Crack velocity from load relaxation of a double cantilever

RESULT

A silica to titanium nitride interface is opened as a double cantilever in humid air. The load points are moved apart, then held. The crack grows slowly, the arms become longer and more compliant, and the load P falls. If the arms are slender and the opening at the load points stays fixed, the load record gives the crack length and the crack velocity:

a = a_i (P_i/P)^(1/3)

v = da/dt = −(a_i P_i^(1/3)/3) P^(−4/3) dP/dt

Here a_i is the crack length at the moment when the load is P_i. An equivalent form is v = −(a/(3P)) dP/dt. A falling load has dP/dt < 0, so v is positive.

Two derivations follow. The first uses the deflection of the arms, the second the balance of energy.

SPECIMEN AND CONVENTIONS

• The crack runs along the interface. One arm carries the silica, the other the titanium nitride.
• a is the distance from the load line to the crack tip. The crack front is straight across the width B.
• P > 0 is the opening force. It acts on the two arms in opposite directions, perpendicular to the interface.
• δ is the opening at the load line, the sum of the deflections of both arms.
• D₁ and D₂ are the bending stiffnesses of the arms (modulus times second moment of area, unit N m²). Each is constant along its arm. The arms may differ, so the combination S = 1/D₁ + 1/D₂ is used throughout.
• G is the energy released per unit of new crack area, so an advance da releases B G da.
• The subscript i marks the start of the record.

The forces on the two arms cancel, and so do their moments at the crack tip. The bonded part ahead of the tip therefore carries no resultant force or moment. The model takes it as straight and unstrained, and each arm as clamped at the tip.

DERIVATION A: DEFLECTION AND A FIXED OPENING

Step 1. Bending moment. Let x be the distance from the crack tip towards the load line, 0 ≤ x ≤ a. The force P acts at x = a, so each arm carries the moment

M(x) = P (a − x).

Step 2. Deflection. For small slopes the curvature of arm j is M/D_j:

d²w_j/dx² = P (a − x)/D_j.

The clamped end requires w_j = 0 and dw_j/dx = 0 at x = 0. One integration gives the slope,

dw_j/dx = (P/D_j)(a x − x²/2),

and a second gives the deflection,

w_j = (P/D_j)(a x²/2 − x³/6).

At the load line, x = a, the bracket is a³/2 − a³/6 = a³/3. Hence

w_j(a) = P a³/(3 D_j).

Step 3. Compliance. The two arms move apart, so their deflections add:

δ = w₁(a) + w₂(a) = S P a³/3.

The compliance δ/P = S a³/3 is proportional to a³, also when the arms differ.

Step 4. Fixed opening. S and δ do not change during the record. The product P a³ is therefore constant:

P a³ = P_i a_i³, so a = a_i (P_i/P)^(1/3).

Step 5. Velocity. In a = a_i P_i^(1/3) P^(−1/3), the load is the one factor that depends on time. The chain rule gives

da/dt = a_i P_i^(1/3) · (−1/3) P^(−4/3) dP/dt,

which is the stated velocity.

DERIVATION B: ENERGY BALANCE

This route does not use the opening δ as a function of load. It follows the elastic energy from the arms to the crack tip.

Step 1. Stored energy. Let s be the distance from the load line, so that the tip lies at s = a. The moment in each arm is P s, and bending stores the energy (P s)²/(2 D_j) per unit length. Integration from s = 0 to s = a and a sum over the arms give

U = S P² a³/6.

Step 2. Energy flow into the tip. Take a short zone that encloses the tip and moves with it. Its rear boundary cuts each arm at a section just behind the tip. Two terms contribute there.

First, the rest of the arm does work on the zone. The slope of arm j at a fixed material section s has the magnitude

θ_j(s, t) = ∫ from s to a(t) of (P s′/D_j) ds′.

Its rate of change is

∂θ_j/∂t = P a v/D_j + (θ_j/P) dP/dt.

As the section approaches the tip, θ_j goes to zero and the rate becomes P a v/D_j. The moment there is P a, and it acts in the sense of this rotation. It supplies the power P² a² v/D_j. The shear force supplies nothing in this limit, because the deflection rate goes to zero at the clamped end.

Second, the rear boundary moves forward through the arm at speed v. It leaves bent material behind, with energy (P a)²/(2 D_j) per unit length. The zone loses energy at the rate P² a² v/(2 D_j).

The bending energy inside the zone, and its rate of change, vanish as the zone is made shorter. The difference of the two terms therefore goes into the crack tip:

P² a² v/D_j − P² a² v/(2 D_j) = P² a² v/(2 D_j).

The sum over both arms is the rate B G v, so

B G = S P² a²/2.

Step 3. Balance at fixed opening. The load points do not move apart, so the external force does no work. The stored energy falls at the rate at which the tip receives it:

dU/dt = −B G v.

Both P and a change with time. The left side is

dU/dt = (S P a³/3) dP/dt + (S P² a²/2) v.

The balance becomes

(S P a³/3) dP/dt + (S P² a²/2) v = −(S P² a²/2) v.

Collecting the terms in v gives

(S P a³/3) dP/dt = −S P² a² v,

and division by S P² a² gives

v = −(a/(3P)) dP/dt.

Step 4. Crack length. Since v = da/dt, the last line reads da/a = −(1/3) dP/P. Integration from the start of the record gives

ln(a/a_i) = −(1/3) ln(P/P_i), so a = a_i (P_i/P)^(1/3).

Inserting this length into v = −(a/(3P)) dP/dt gives the stated velocity again.

WHAT EACH ROUTE ASSUMES

Both routes assume:
• linear elastic arms with small slopes, whose deformation is pure bending;
• a constant bending stiffness along each arm;
• clamped arms at the tip and an unstrained bonded part;
• motion slow enough that inertia can be left out;
• a fixed opening at the load points;
• no residual stress that bends the arms or changes the released energy;
• constant temperature, so that thermal expansion adds no opening.

Route A then needs a geometric statement: δ/P equals a constant times a³. The value of the constant cancels. The route makes no statement about the energy spent at the tip, and it does not need G.

Route B needs an energy statement: all the elastic energy lost by the arms flows into the moving tip. Dissipation elsewhere, such as damping in an arm or friction at a load pin, would add a term to the balance. In return, the route supplies G along with v.

Neither route needs a law for the crack velocity in humid air. The humidity may change v, and the load record then shows the change through dP/dt.

WHEN A PREMISE CHANGES

Three premises can be relaxed by a short calculation.

1. The loading frame is elastic. Let the frame have the constant compliance C_m in series with the specimen, and let the total displacement be fixed. With C = S a³/3 for the specimen, P (C_m + C) is constant. Differentiation gives

(C_m + C) dP/dt + S P a² v = 0,

v = −(a/(3P)) (1 + C_m/C) dP/dt.

The energy route agrees. The specimen now opens at the rate dδ/dt = −C_m dP/dt, and the frame does work on it at the rate −C_m P dP/dt. Adding this power to the right side of the balance gives the same velocity. The crack length follows from

a³ + 3C_m/S = (P_i/P)(a_i³ + 3C_m/S).

2. The arms yield at the tip. Suppose the measured compliance has the form S (a + b)³/3, with a constant length b. Then a + b = (a_i + b)(P_i/P)^(1/3). For the same load record, the velocity is larger than the stated one by the factor 1 + b/a_i.

3. A stressed film bends the released arms. Let the arms curve away from each other with the constant relative curvature κ > 0 at zero load. The opening becomes S P a³/3 + κ a²/2. Holding it fixed gives

v = −(a/(3P)) (dP/dt)/(1 + κ/(S P a)).

For a given a, P and dP/dt, this velocity is smaller than the one without film stress.

WORKED LOAD RECORD

The following specimen is a model. Its arms have the assumed bending moduli 70 GPa (silica side) and 160 GPa (nitride side), and the assumed thicknesses 1.0 mm and 0.7 mm. The assumed width is 5 mm. Each arm is treated as uniform, with D_j = E_j B h_j³/12:

D₁ = 0.0292 N m²
D₂ = 0.0229 N m²

The record starts at a_i = 20 mm and P_i = 1.2 N. The fixed opening is δ = 0.250 mm. The steepest slope occurs at the load line of the nitride-side arm, which is the more compliant one. It starts at P_i a_i²/(2D₂) = 0.0105 rad. Since P a³ is constant, P a² falls as the crack grows, and so does this slope.

The made-up load record is described by

P = P_i (1 + t/τ)^(−m), with τ = 50 s and m = 0.07.

Its derivative is dP/dt = −m P/(τ + t). The stated result then gives

a = a_i (1 + t/τ)^(m/3)

v = (m a_i/(3τ)) (1 + t/τ)^(m/3 − 1).

For the energy release rate, inserting the crack length into B G = S P² a²/2 gives

G = G_i (P/P_i)^(4/3), with G_i = S P_i² a_i²/(2B).

Values along the record:

t = 0 s: P = 1.2 N, a = 20 mm, G = 4.49 J/m², v = 9330 nm/s
t = 100 s: P = 1.11 N, a = 20.5 mm, G = 4.06 J/m², v = 3190 nm/s
t = 1000 s: P = 0.970 N, a = 21.5 mm, G = 3.38 J/m², v = 477 nm/s
t = 10000 s: P = 0.828 N, a = 22.6 mm, G = 2.74 J/m², v = 52.6 nm/s

One line in full. At t = 100 s the load falls at the rate dP/dt = −5.19 × 10⁻⁴ N/s. With a = 20.5 mm and P = 1.11 N, the form v = −(a/(3P)) dP/dt gives 3190 nm/s.

The velocity falls far more than the load: at t = 10000 s, v is down to 0.563 % of its initial value, while P still stands at 69.0 %. The figure shows both on logarithmic axes, together with the slowly growing crack length, each divided by its value at t = 0, for the record with τ = 50 s and m = 0.07.

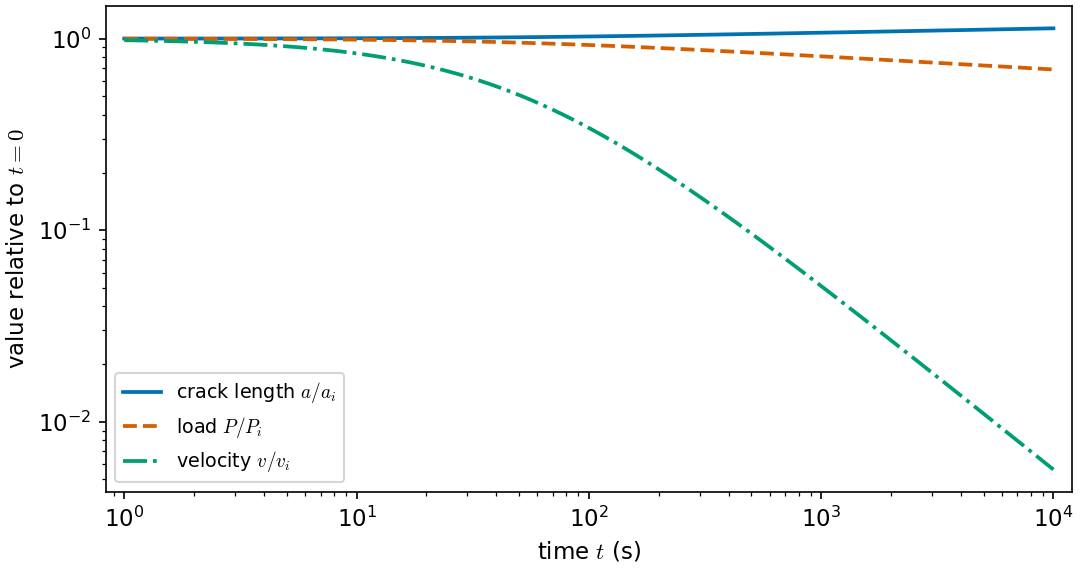

Energy check. Between the first and the last line, the stored energy U falls by 4.65 × 10⁻⁵ J. The integral of B G da over the same crack advance has the same value.

Frame check. For an assumed frame compliance of 0.005 mm/N, the specimen compliance at the start is 0.208 mm/N. The factor 1 + C_m/C is 1.024, and the velocity at t = 0 is raised by this factor.

FROM THE RECORD TO A VELOCITY CURVE

The example record has a simple meaning. Both v and G are powers of 1 + t/τ: v has the exponent m/3 − 1, and G has the exponent −4m/3. Eliminating time gives

v = v_i (G/G_i)^n, with n = 3/(4m) − 1/4.

For the record above, n = 10.5. This exponent belongs to the made-up record and is no measured property of the interface.

READING A DIGITAL RECORD

A noisy load signal need not be differentiated point by point. For two readings P_A at t_A and P_B at t_B, the crack lengths give the mean velocity directly:

v_mean = a_i P_i^(1/3) (P_B^(−1/3) − P_A^(−1/3))/(t_B − t_A).

No small time step is assumed here. For the readings at 100 s and 1000 s, the mean velocity is 1060 nm/s. It lies between the two local velocities in the list.

The formula also shows how input errors pass into v:

• An error in a_i passes in full: if a_i is too large by a given fraction, v is too large by the same fraction.
• A wrong gain of the load cell cancels. If every load is multiplied by a constant q, then P_i^(1/3), P^(−4/3) and dP/dt contribute the factor q^(1/3 − 4/3 + 1) = 1.
• A constant load offset does not cancel. It leaves dP/dt unchanged but alters P_i and P.
• The moduli, the thicknesses and the width do not enter v. They enter G through S and B. A wrong load gain q also changes G, by the factor q².

The record therefore gives v from a_i and relative loads. To obtain G from B G = S P² a²/2, one also needs the absolute load, S and B.